Is the contrast of a DNQ diester resist 2 at the working dose?

Question

I am modelling a positive diazonaphthoquinone (DNQ)–novolac resist whose dissolution inhibitor is a bisphenol diester: one ballast molecule carrying q = 2 DNQ ester groups. In my model the groups photolyse independently, a molecule goes on inhibiting until all of its groups are photolysed, and the development rate R is proportional to the fraction of molecules freed in this way. I assume a photolysis constant C = 0.015 cm²/mJ per group and a rate Rmax = 50 nm/s for the fully exposed film. The film has thickness L = 1000 nm and is developed for t = 60 s.

Expanding for a small dose E gives R ∝ E². Can I take the contrast to be 2 at my working dose, the dose that just clears the film? How much resist is left if the dose falls short by δ = 10 %? And how much contrast do I gain over a monoester?

Answer

No. The contrast at your working dose is 1.26, and 2 is its low-dose limit. All numbers below belong to the model with your assumed C and Rmax.

Premises

Take the dose to be uniform through the film, with no attenuation or standing waves, and the development rate to be independent of depth and time. Each group photolyses by first-order kinetics, so it survives a dose E with probability exp(−CE). Write x = CE. The probability that a group has been photolysed is p = 1 − exp(−x), and independence makes the freed fraction of molecules p^q. Hence

R = Rmax [1 − exp(−x)]^q.   (1)

Define the contrast as the local logarithmic slope

γ = d ln R / d ln E.   (2)

The film just clears when Rt = L. With r = L/(Rmax t), which must be less than 1, this requires p^q = r, so the working dose E₀ is fixed by

x₀ = CE₀ = −ln(1 − r^(1/q)).   (3)

Your inputs give r = 0.333, x₀ = 0.861 and E₀ = 57.4 mJ/cm². The rate there is R₀ = L/t = 16.7 nm/s. At any lower dose the thickness left after development is

h = L − Rt = L(1 − R/R₀).   (4)

The wrong attempt

The following argument is wrong, because it quotes the low-dose slope as the contrast at the working dose.

Expand the exponential in (1) for x ≪ 1, with q = 2:

R ≈ Rmax (CE)².   (W1)

Take the logarithm and differentiate:

γ → 2 as E → 0.   (W2)

This slope contains neither C nor E, so treat it as a constant of the resist and use it at and around the working dose:

γ = 2 at E₀.   (W3, wrong)

Integrate that constant slope from the clearing point:

R = R₀ (E/E₀)².   (W4, wrong)

Insert E = (1 − δ)E₀ and use (4):

h = L[1 − (1 − δ)²] = 190 nm.   (W5, wrong)

The attempt thus reports a contrast of 2 and a residue of 190 nm. Since the same reasoning gives a monoester a slope of 1, it also reports that the second ester doubles the working contrast.

The symptom

The ratio R/Rmax is a fraction of molecules, so it cannot exceed 1. Yet (W4) reaches Rmax at E = E₀/√r = 99.4 mJ/cm² and keeps rising. At twice the working dose it requires a freed fraction of 4r = 1.33, which is more molecules than the film contains. A rate that is bounded above cannot keep a constant positive logarithmic slope.

The failure is already present at E₀ itself. There (W1), the formula that supplied the slope, gives 37.1 nm/s, whereas the rate is 16.7 nm/s. Evaluating (1) at doses 1 % above and below E₀ and dividing the change in ln R by the change in ln E gives 1.26, well short of 2.

The faulty line

The fault is in (W3). Lines (W1) and (W2) hold under their condition x ≪ 1, and (W3) carries them to x₀ = 0.861, where that condition is not met. The dose is missing from the slope in (W2) because a limit has been taken.

Replacing p by x amounts to letting each increment of dose act on an undepleted supply of DNQ groups. At the working dose a fraction p = 0.577 of the groups has already been photolysed, and these cannot contribute again.

The mended derivation

Keep the exponential. From (1),

ln R = ln Rmax + q ln[1 − exp(−x)].

Because C is constant, d/d ln E = x d/dx, and so

γ = q x exp(−x)/[1 − exp(−x)] = q x/[exp(x) − 1].   (5)

The factor by which the low-dose slope overstates the contrast is therefore

q/γ = [exp(x) − 1]/x = 1 + x/2 + x²/6 + …   (6)

Every term of this series is positive for x > 0. Thus γ is less than q at every positive dose and falls steadily as the dose rises. It tends to q as x → 0 and to zero as x → ∞.

Counting molecules gives the same result. Let P₀, P₁ and P₂ be the fractions of diester with zero, one and two groups photolysed:

P₀ = (1 − p)²,   P₁ = 2p(1 − p),   P₂ = p².

At E₀ these are 0.179, 0.488 and 0.333. A molecule is freed when a half-photolysed one loses its remaining group, so dP₂/dx = P₁. Then γ = xP₁/P₂ = 2x(1 − p)/p, which is (5) with q = 2.

Putting the clearing condition (3) into (5) gives the working contrast:

γ₀ = −q (r^(−1/q) − 1) ln(1 − r^(1/q)) = 1.26.   (7)

The constant C has dropped out. A larger C lowers the working dose but leaves the working contrast unchanged, since γ₀ is set by q and r alone. By (4), γ₀ is also the magnitude of the slope of h/L against ln E as the clearing point is approached from below.

For the underexposed film, (1) and (4) give

h = L{1 − [1 − exp(−(1 − δ)x₀)]²/r} = 127 nm.   (8)

Doubling the dose from E₀ multiplies the rate by [1 + exp(−x₀)]² = 2.02. The freed fraction is then 0.675, so the bound that (W4) broke is respected.

The size of the error

Contrast at the working dose: the attempt gives 2 against the correct 1.26, too high by 59 %.

Residue at 10 % underexposure: the attempt gives 190 nm against the correct 127 nm, too high by 49 %.

By (6), the value 2 overstates the contrast by less than 5 % when x < 0.0968, that is, for doses below 6.45 mJ/cm². At that dose your development removes 25.5 nm of the 1000 nm film, so the range in which the shortcut meets this tolerance does not reach the clearing point.

The gain over a monoester

Assume a monoester (q = 1) with the same C and Rmax. At equal dose, (5) makes the diester's contrast q = 2 times the monoester's, because the factor x/[exp(x) − 1] is common to both.

The two resists do not clear at the same dose, however. For the same thickness and development time, (3) and (7) give the monoester a working dose of 27.0 mJ/cm² and a contrast of 0.811. The diester needs 2.12 times that dose, where the factor x/[exp(x) − 1] is smaller. With each resist at its own working dose, the second ester raises the contrast from 0.811 to 1.26, a gain of 1.55 instead of 2.

The diester's contrast is compared with the monoester's in the plot of (5) against dose, with C = 0.015 cm²/mJ for both and the two working doses marked for r = 0.333. The curves approach 2 and 1 only as E → 0, and both fall steadily, the diester's lying twice as high at every dose. The monoester clears at 27.0 mJ/cm² with a contrast of 0.811, whereas the diester clears only at 57.4 mJ/cm², by which dose its contrast has fallen to 1.26.

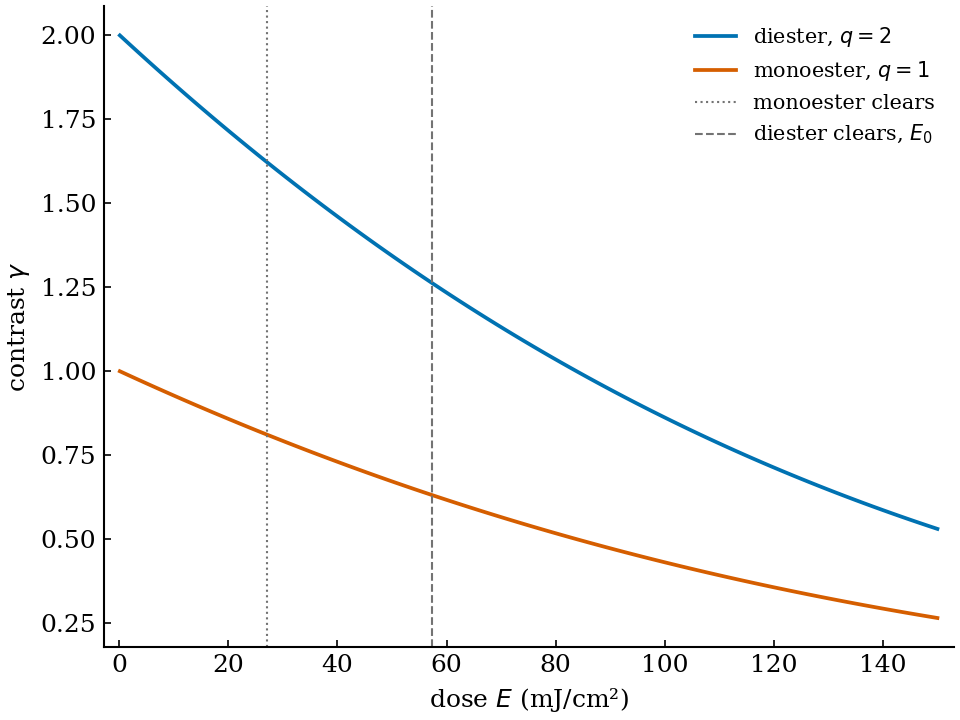

